# Total energy to expect for radon

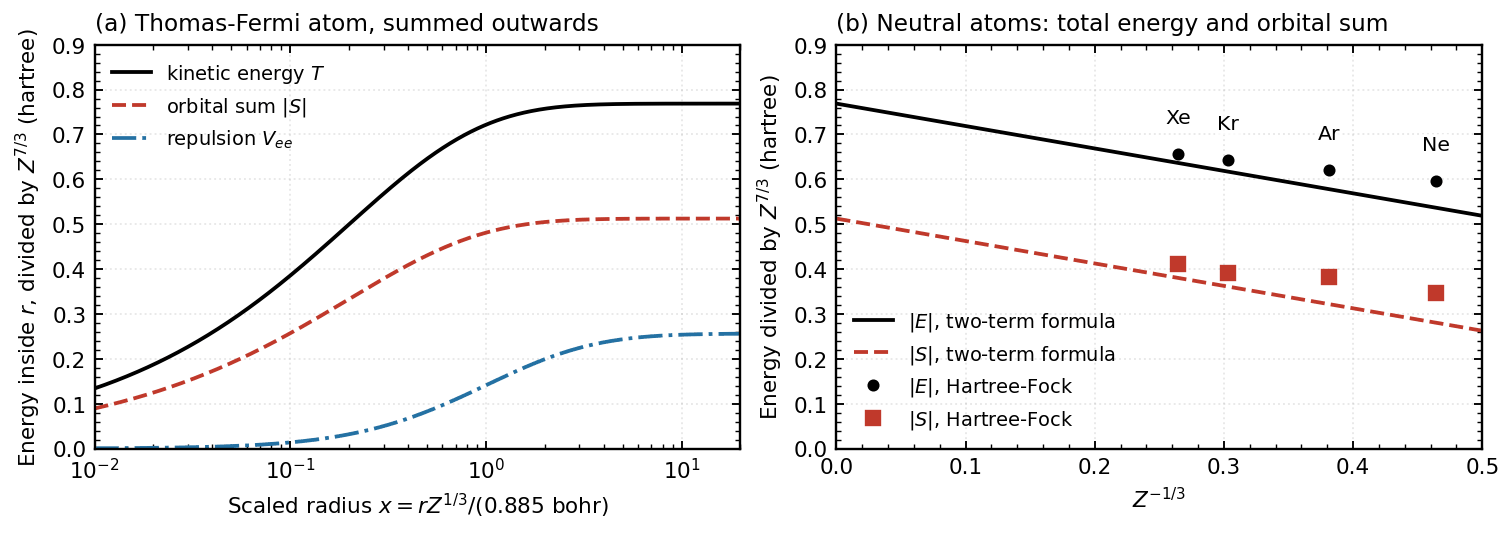

Hi Naledi,

Your non-relativistic Hartree-Fock run for neutral radon should finish near **−21 900 hartree**. If it's off by several per cent, check the basis set and the occupations first.

The number comes from the black line and dots in panel (b). The line starts at the plateau of the black curve in (a), the Thomas-Fermi energy of a smooth electron cloud. Its downward slope corrects for the innermost electrons, where that smooth picture fails. The dots are Hartree-Fock energies, and they sit above the line by a gap that closes towards heavy atoms.

The next correction, mostly exchange, grows as $Z^{5/3}$. After division by $Z^{7/3}$, the gap should therefore shrink as $Z^{-2/3}$, the square of the horizontal coordinate. Neon's gap is about 0.06, and xenon's should be a third of that. Compare the two on the plot: that is the test I'm relying on.

For radon, $Z=86$ and $Z^{-1/3}=0.226$, a little to the left of xenon:

- line: $0.769-0.226/2=0.656$
- gap: $0.06\times(0.226/0.464)^2=0.014$
- sum: $0.670$

Multiplying by $86^{7/3}\approx32\,650$ gives $|E|\approx21\,900$ hartree.

For another heavy neutral atom, use

$$|E|\approx0.769\,Z^{7/3}-\tfrac12Z^2+0.28\,Z^{5/3},$$

where 0.28 is neon's gap divided by $0.464^2$.

Don't extrapolate the orbital-energy sum $|S|$ this way. Follow the red squares from krypton to xenon, and watch their height above the dashed line: it doesn't shrink as the square law would require.

Compare only with a non-relativistic run. Relativity lowers radon's total energy by far more than the uncertainty of this estimate.

Best,
Tomasz